# How to read a cumulative energy curve

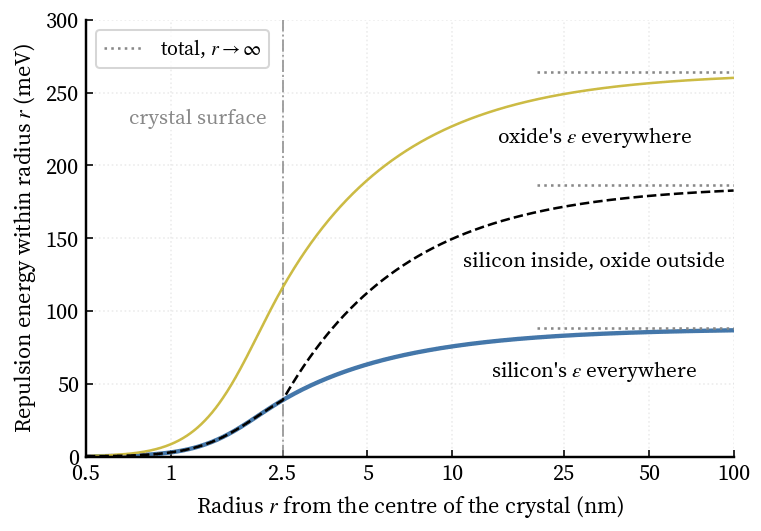

Two electrons share the lowest orbital of a silicon nanocrystal, modelled as a sphere with walls they cannot cross. Their calculated repulsion energy can be divided up over space, because it is stored in their electric fields. The figure adds up that energy from the centre outwards.

**1. One point, then two**

A point on a curve gives the energy stored inside a sphere of radius $r$. The difference in height between two points is therefore the energy in the shell between them. A steep stretch contributes much and a flat one little. The radius axis is logarithmic, so equal steps to the right multiply the radius by equal factors.

**2. The flat start**

Follow the blue curve from the left. It hardly rises at first, for a reason contained in

$$W(r)=\frac{e^2}{4\pi\varepsilon_0}\int_0^r \frac{Q(s)^2}{\varepsilon(s)\,s^2}\,ds .$$

Here $W$ is the height of the curve, $\varepsilon$ the relative permittivity, and $Q(s)$ the fraction of one electron's charge within radius $s$. By Gauss's law, only enclosed charge produces a field in this spherical arrangement. Near the centre very little is enclosed.

**3. The vertical line**

At the crystal surface, $Q$ reaches 1 and stays there. Read the blue curve's height at this line and compare it with the blue curve's dotted total. You should find less than half. The electrons never leave the crystal, yet most of their repulsion energy lies outside it, where their fields continue.

**4. The slow approach to the total**

With $Q=1$, the integral says that the energy still missing beyond $r$ is proportional to $1/r$. Test this on the yellow curve, whose total is about 264 meV:

- At 5 nm it stands near 190 meV, so about 74 meV is missing.
- At 10 nm it stands near 227 meV, so about 37 meV is missing.

Doubling the radius halves the remainder. This long tail assumes that the oxide goes on without end; a nearby electrode, as in a memory cell, would alter the field there and lower the repulsion.

**5. Two curves, one shape**

Blue and yellow use the same electron cloud, but different permittivities: 11.7 for silicon and 3.9 for oxide. Since $\varepsilon$ is uniform in each case, it only divides the whole integral. Yellow is three times as high as blue at every radius.

**6. The kink**

The dashed curve has silicon inside and oxide outside. Up to the surface it lies on the blue curve. There it bends sharply upwards: the enclosed charge has not jumped, but $\varepsilon$ has dropped to a third, so the slope triples.

From then on, dashed and yellow gain the same energy in every shell. Check the vertical distance between them at 5 nm and at 100 nm: it is the same. That distance was built up entirely inside the crystal.

You can now construct the dashed total from the other two curves. Yellow climbs from about 115 meV at the surface to 264 meV, a gain of roughly 150 meV. Add the blue height you read in step 3, and compare the sum with the middle dotted line.

**7. Use the method on a curve that isn't drawn**

Suppose the permittivity inside the crystal became infinite, with the oxide unchanged. The inside part would vanish. The new curve would stay at zero as far as the surface, then make the same climb as yellow, ending near 150 meV.

That limit is a metal sphere, for which the energy is $e^2$ divided by the capacitance. With $e^2/(4\pi\varepsilon_0)=1440$ meV nm and a radius of 2.5 nm,

$$\frac{1440}{3.9\times2.5}\ \text{meV}\approx148\ \text{meV},$$

in agreement with the climb read from the graph. Even infinite screening inside the crystal removes only about a fifth of the dashed total. The rest is set by the crystal's radius and the material around it.